# How surface diffusion reshapes a solid: from one patch of surface to a hot wire

The six problems below lead from the energy of a curved surface to Mullins' equation, and then to a platinum wire at 1500 K. At each **Pause and predict**, write down your answer before reading the solution.

**Premises and conventions.** The solid is a single element with fixed atomic volume $\Omega$. Its excess free energy is $\gamma A$, where $A$ is the surface area and $\gamma$ is a constant independent of orientation. Atoms move along the surface and by no other path. The unit normal points out of the solid, and $v_n$ is the surface velocity along it. The curvature $\kappa=1/R_1+1/R_2$ is the sum of the principal curvatures, positive where the solid is convex, so a solid sphere of radius $R$ has $\kappa=2/R$. The subscript $s$ on $\nabla_s$ marks derivatives taken along the surface.

## Problem 1. What does curvature cost an atom?

Find the chemical potential $\mu$ of an atom on a smooth curved surface, relative to the value $\mu_0$ on a flat one.

**Pause and predict.** Atoms are added to a convex patch. Does its area grow or shrink?

### Solution

Take a small rectangular patch with sides $l_1$ and $l_2$ along the principal directions. Move it outward by $\delta n$. The sides lengthen by $l_1\,\delta n/R_1$ and $l_2\,\delta n/R_2$, so to first order

$$\delta(l_1l_2)=l_1l_2\left(\frac1{R_1}+\frac1{R_2}\right)\delta n=\kappa\,\delta n\,dA .$$

A convex patch therefore grows. If $\delta n$ varies smoothly along the surface, the resulting tilt changes the area at second order, so the first-order result stands.

The energy rises by $\gamma\kappa\,\delta n\,dA$, and the number of atoms added is $\delta n\,dA/\Omega$. Dividing gives

$$\mu=\mu_0+\gamma\Omega\kappa .$$

Check this on a sphere. Its surface energy is $4\pi\gamma R^2$ and it holds $4\pi R^3/(3\Omega)$ atoms. The derivative of the first with respect to the second is $2\gamma\Omega/R$, which is $\gamma\Omega\kappa$.

## Problem 2. From a gradient to a moving surface

Let $\nu$ be the number of mobile atoms per unit area and $D_s$ their diffusivity, both uniform. Each atom drifts with the Nernst–Einstein velocity $-(D_s/k_BT)\nabla_s\mu$. Find $v_n$.

**Pause and predict.** Atoms leave regions of high $\mu$. Will the surface velocity depend on the curvature, its gradient, or its second derivative?

### Solution

Multiplying the drift velocity by $\nu$ gives the flux, in atoms per unit length and time:

$$\mathbf J=-\frac{D_s\nu}{k_BT}\nabla_s\mu=-\frac{D_s\nu\gamma\Omega}{k_BT}\nabla_s\kappa .$$

A patch gains $-\nabla_s\!\cdot\mathbf J$ atoms per unit area and time. Each brings a volume $\Omega$, so $v_n=-\Omega\nabla_s\!\cdot\mathbf J$. Hence

$$\boxed{\,v_n=B\,\nabla_s^2\kappa,\qquad B=\frac{D_s\nu\gamma\Omega^2}{k_BT}\,}$$

This is Mullins' equation. The second derivative of the curvature sets the velocity. One factor $\Omega$ comes from the chemical potential and the other from turning atoms into volume. The unit of $B$ is length to the fourth power per time.

On a sphere $\kappa$ is uniform, so $v_n=0$ and the sphere keeps its shape.

## Problem 3. A nearly flat surface

Describe the surface by its height $h(x,y,t)$, with the solid below. Reduce Mullins' equation to first order in $h$, for slopes much smaller than 1. Then find how a sinusoidal ripple changes.

**Pause and predict.** The curvature contains two derivatives of $h$, and $\nabla_s^2$ adds two more. If the wavelength doubles, by what factor does the lifetime of a ripple change?

### Solution

With the sign convention above,

$$\kappa=-\nabla\cdot\frac{\nabla h}{\sqrt{1+|\nabla h|^2}}\simeq-\nabla^2h .$$

The minus sign makes a hilltop, where $\nabla^2h<0$, a place of positive curvature. To first order $v_n$ becomes $\partial h/\partial t$. Since $\kappa$ is already first order, $\nabla_s^2$ may be replaced by the flat Laplacian. The result is

$$\frac{\partial h}{\partial t}=-B\,\nabla^4h .$$

Insert $h=\varepsilon(t)\cos(kx)$. Four derivatives return the cosine multiplied by $k^4$, so

$$\frac{d\varepsilon}{dt}=-Bk^4\varepsilon,\qquad \varepsilon(t)=\varepsilon(0)\,e^{-Bk^4t}.$$

The lifetime is $1/(Bk^4)$. Doubling the wavelength halves $k$ and lengthens the lifetime by $2^4$.

## Problem 4. What is conserved, and what must fall?

Take a smooth closed surface, or one period of a smooth periodic surface. Find the rates of change of the volume $V$ and area $A$ from the full equation, without assuming small slopes.

**Pause and predict.** One of the two rates is zero. What sign must the other have?

### Solution

The volume changes by the volume swept out:

$$\frac{dV}{dt}=\int v_n\,dA=B\int\nabla_s^2\kappa\,dA=0 .$$

The last step is the divergence theorem: a closed surface has no edge, and on a periodic surface the edge terms cancel.

For the area, use $\delta(dA)=\kappa\,\delta n\,dA$ from Problem 1 and integrate by parts:

$$\frac{dA}{dt}=\int\kappa v_n\,dA=B\int\kappa\nabla_s^2\kappa\,dA=-B\int|\nabla_s\kappa|^2\,dA\le0 .$$

Volume is conserved and area cannot increase. The area stands still when $\kappa$ is uniform over each connected piece of surface.

**Pause and predict.** Does falling area imply that every ripple on every solid decays? Keep your answer for the next problem.

## Problem 5. Wrap the surface around a wire

A wire has the axisymmetric profile $r(z,t)=R+\varepsilon(t)\cos(kz)$, with $\varepsilon\ll R$ and $k\varepsilon\ll1$. Find the growth rate $\sigma$ in $d\varepsilon/dt=\sigma\varepsilon$, to first order in $\varepsilon$.

### Solution

Balance the volume in a slice of the wire. The cross-section is $\pi r^2$, and atoms cross a circumference $2\pi r$, so

$$\frac{\partial(\pi r^2)}{\partial t}=-\Omega\frac{\partial(2\pi rJ)}{\partial z}.$$

Arc length along the profile satisfies $ds=\sqrt{1+r_z^2}\,dz$, where subscripts $z$ denote derivatives. With the flux from Problem 2,

$$\frac{\partial r}{\partial t}=\frac Br\frac{\partial}{\partial z}\left[\frac{r\,\kappa_z}{\sqrt{1+r_z^2}}\right],\qquad
\kappa=\frac{1}{r\sqrt{1+r_z^2}}-\frac{r_{zz}}{(1+r_z^2)^{3/2}} .$$

**Pause and predict.** At a bulge, the hoop curvature $1/r$ falls while the axial curvature rises. Which change favours smoothing?

The axial change does: it raises $\mu$ at the bulge and drives atoms away. The hoop change lowers $\mu$ there and draws atoms in. To first order,

$$\kappa=\frac1R+\left(k^2-\frac1{R^2}\right)\varepsilon\cos(kz).$$

Because $\kappa_z$ is first order, the evolution equation reduces to $\partial r/\partial t=B\kappa_{zz}$, and

$$\boxed{\,\sigma=-Bk^2\left(k^2-\frac1{R^2}\right)=-Bk^4\left[1-\frac1{(kR)^2}\right]\,}$$

Ripples with wavelength $\lambda=2\pi/k$ shorter than $2\pi R$ decay. Longer ones grow. As $R\to\infty$ at fixed $k$, the flat-surface rate $-Bk^4$ returns.

To find the fastest growth, put $u=(kR)^2$, so that $\sigma=(B/R^4)(u-u^2)$. The maximum lies at $u=1/2$, which gives

$$\lambda_m=2\sqrt2\,\pi R,\qquad \sigma_m=\frac{B}{4R^4}.$$

Which ripples grow on a wire, and which of them grows fastest? The plot shows $\sigma$ in units of $B/R^4$ against $kR$, so that one curve serves every $B$ and $R$. The rate is positive for $0<kR<1$, with its peak at $kR=1/\sqrt2$, and beyond $kR=1$ it drops steeply below zero, where ripples decay.

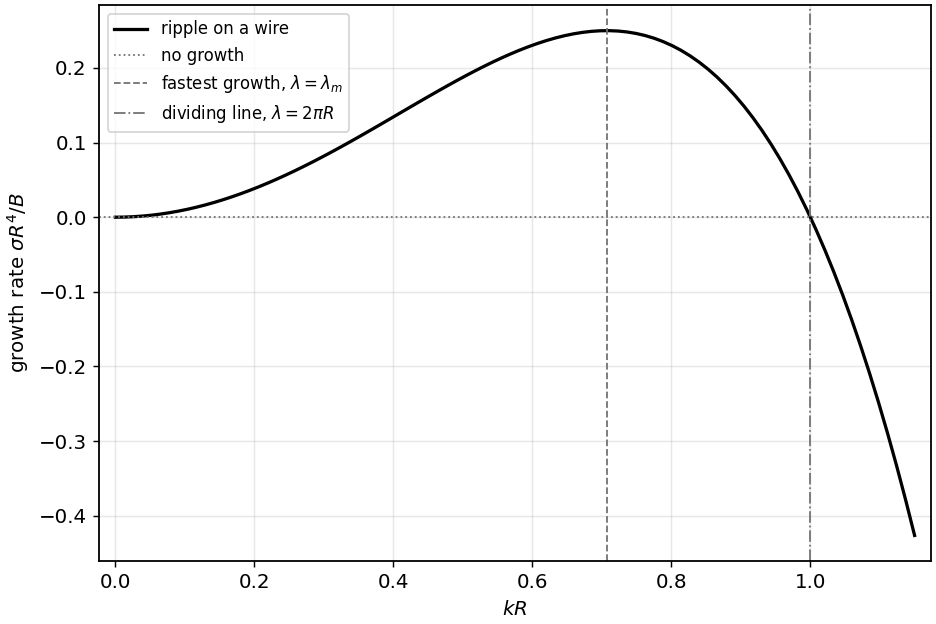

**Does growth contradict Problem 4?** Compare the rippled wire with a smooth wire of radius $R$ and equal volume. Equal volume requires a mean radius $\sqrt{R^2-\varepsilon^2/2}$, a second-order shift that leaves $\sigma$ unchanged. To second order, the area per unit length then differs from that of the smooth wire by

$$\Delta A=\frac{\pi\varepsilon^2}{2R}\left[(kR)^2-1\right].$$

For $kR<1$ this is negative, so a growing ripple lowers the area. Falling area therefore does not imply that every ripple decays.

## Problem 6. A platinum wire at 1500 K

Consider a model of a suspended platinum line on a chip, a round wire of radius 2000 nm held at 1500 K. Its surface carries an axisymmetric ripple of wavelength 1000 nm and amplitude 10 nm. How long does the amplitude take to fall to 1 nm?

The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Surface energy $\gamma$ | 2 J/m² |
| Atomic volume $\Omega$ | 0.015 nm³ |
| Mobile atoms per area $\nu$ | 15 nm⁻² |
| Surface diffusivity $D_s$ at the wire temperature | 10⁻¹⁰ m²/s |

**Pause and predict.** Before calculating, compare the wavelength with $2\pi R$. Will this ripple decay or grow?

### Solution

**Step 1: decide the sign.** The dividing wavelength is $2\pi R=$ 1.26 × 10⁴ nm. The ripple is shorter, so it decays.

**Step 2: check the premises.** The largest initial slope is $k\varepsilon=$ 0.0628, and $\varepsilon/R=$ 0.00500. Both are below one tenth, and they fall as the ripple decays.

**Step 3: find the coefficient.** From Problem 2,

$B=D_s\nu\gamma\Omega^2/(k_BT)=$ 3.26 × 10⁷ nm⁴/s.

**Step 4: find the rate.** The wire formula gives $\sigma=$ −0.0505 s⁻¹. The flat-surface formula gives $-Bk^4=$ −0.0508 s⁻¹. Their relative difference is $1/(kR)^2=$ 0.63 percent of the flat-surface rate.

**Step 5: find the time.** Since $\varepsilon$ changes exponentially,

$$t=\frac{\ln(\varepsilon_{\text{initial}}/\varepsilon_{\text{final}})}{-\sigma}.$$

The model wire needs **45.6 s**.

**Pause and predict.** Keep the wire and the temperature, but change the wavelength. Which rows of the next table have a positive rate?

| Wavelength (nm) | $\sigma$ (s⁻¹) | Ripple |
|---|---|---|
| 1000 | −0.0505 | decays |
| 2000 | −0.00309 | decays |
| 4000 | −1.78 × 10⁻⁴ | decays |
| 16000 | 4.81 × 10⁻⁷ | grows |

The last wavelength exceeds $2\pi R$, which reverses the sign. The fastest-growing ripple has wavelength 1.78 × 10⁴ nm, and its amplitude grows by a factor $e$ in $1/\sigma_m=$ 1.96 × 10⁶ s. That is 9.91 × 10⁴ times the decay time $-1/\sigma$ of the 1000 nm ripple.

In this model, the same diffusion that removes the short ripple slowly amplifies the long one. Both changes conserve volume and reduce area.